# Capacitance window of a negative-capacitance gate

**Premises.** All capacitances are per area, positive and incremental. A uniform ferroelectric contributes $-C_F$, in series with the oxide $C_{ox}$ and the semiconductor $C_s$. No other electrode couples to the channel. Interface states follow the surface potential $\psi$ quasi-statically, so $C_s=C_q+q^2D_{it}$, with $D_{it}$ constant in energy. The current obeys $I\propto e^{q\psi/kT}$. Stability means stability against uniform charge changes at fixed gate voltage $V_G$.

## Derivation

A charge increment $\delta Q$ gives $\delta\psi=\delta Q/C_s$ and

$$\delta V_G=\delta Q\left(\frac1{C_s}+\frac1{C_{ox}}-\frac1{C_F}\right).$$

Hence

$$m\equiv\frac{dV_G}{d\psi}=1+\frac{C_s}{C_{ox}}-\frac{C_s}{C_F},\qquad S=\frac{dV_G}{d\log_{10}I}=\ln(10)\,\frac{kT}{q}\,m.$$

At fixed $V_G$ the quadratic energy is $(\delta Q)^2m/(2C_s)$. A minimum needs $m>0$; a sub-thermal slope needs $m<1$. Together:

$$\boxed{\frac{C_{ox}C_s}{C_{ox}+C_s}<C_F<C_{ox}}$$

## Dimensional analysis

Five quantities ($S$, $kT/q$, $C_s$, $C_{ox}$, $C_F$) with two independent dimensions (voltage, capacitance per area) leave three groups. With $x=C_s/C_{ox}$ and $y=C_F/C_{ox}$,

$$\frac{S}{\ln(10)\,kT/q}=1+x-\frac xy,\qquad \frac{x}{1+x}<y<1.$$

**Window.** Its lower edge is $x-x^2+\dots$ for small $x$ and $1-1/x+\dots$ for large $x$. The leading forms $x$ and $1$ cross at $x=1$, where the edge is $1/2$. The width $1/(1+x)$ shrinks as $1/x-1/x^2+\dots$

The window narrows from nearly the whole range $0<y<1$ at small $x$ to a thin strip below $y=1$ at large $x$. Plotted against $x$ are its lower edge, where stability ends ($m=0$), and its upper edge, where the slope is thermal ($m=1$). Between them runs the line $m=1/2$, on which $S$ is half the thermal slope.

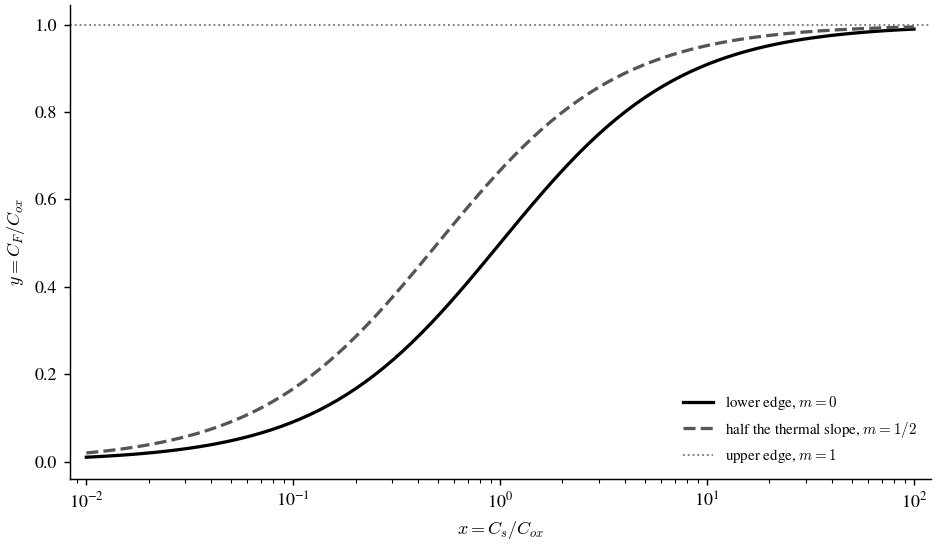

**Near the edges.**

- $y=\frac{x}{1+x}(1+\delta)$: $m=(1+x)(\delta-\delta^2+\dots)$.
- $y=1-\epsilon$: $m=1-x\epsilon-x\epsilon^2-\dots$

## One parameter at a time

Let $\kappa=1/C_F-1/C_{ox}$, positive for $C_F<C_{ox}$. Each entry gives the leading term, then its correction; the crossover is where their magnitudes match.

| Varied | Small | Large | Crossover |
|---|---|---|---|
| $C_s$ ($\kappa>0$) | $1-\kappa C_s$ | $-\kappa C_s+1$ | $1/\kappa$, where $m=0$ |
| $C_F$ | $-C_s/C_F+(1+x)$ | $(1+x)-C_s/C_F$ | $C_{ox}C_s/(C_{ox}+C_s)$, where $m=0$ |
| $C_{ox}$ ($C_s\ne C_F$) | $C_s/C_{ox}+(1-C_s/C_F)$ | $(1-C_s/C_F)+C_s/C_{ox}$ | $C_s/\lvert1-C_s/C_F\rvert$ |

**Temperature.** For a nondegenerate channel at fixed sheet density $n$, $C_q=q^2n/kT$ and

$$S=\frac{\ln10}{q}\left[kT(1-\kappa q^2D_{it})-\kappa q^2n\right].$$

Interface states dominate $C_s$ above $T^*=n/(kD_{it})$, channel charge below it. With two-dimensional density of states $g$, nondegeneracy ($n\ll gkT$) holds at $T^*$ if $D_{it}\ll g$.

## Numbers

The model stack consists of a ferroelectric and an oxide on a nondegenerate semiconductor channel, with assumed material parameters.

- Conditions: $T=$ 300 K, oxide thickness 1 nm, ferroelectric thickness $t_F=$ 20 nm.
- Assumed: oxide permittivity 4; $D_{it}=$ 10¹³ cm⁻² eV⁻¹; $n=$ 10¹⁰ cm⁻²; ferroelectric field $-aQ$ with $a=$ 2 × 10⁹ m/F, so $C_F=1/(at_F)$.

| Quantity | Model value |
|---|---|
| $C_s$ | 0.0166 F/m² |
| $C_{ox}$ | 0.0354 F/m² |
| $C_F$ | 0.0250 F/m² |
| Lower window edge | 0.0113 F/m² |
| $x$, $y$ | 0.470, 0.706 |
| $m$ | 0.804 |
| $S$ | 47.9 mV/decade |
| Thermal slope | 59.5 mV/decade |
| $T^*$ | 11.6 K |

The stack lies inside the window. In thickness,

$$m=\frac{t_{max}-t_F}{t_{max}-t_{min}},\quad t_{min}=\frac1{aC_{ox}},\quad t_{max}=\frac1a\left(\frac1{C_{ox}}+\frac1{C_s}\right),$$

so the window runs from 14.1 to 44.2 nm. At the chosen $t_F$, more interface states lower $S$ until stability ends at $D_{it}=$ 5.27 × 10¹³ cm⁻² eV⁻¹.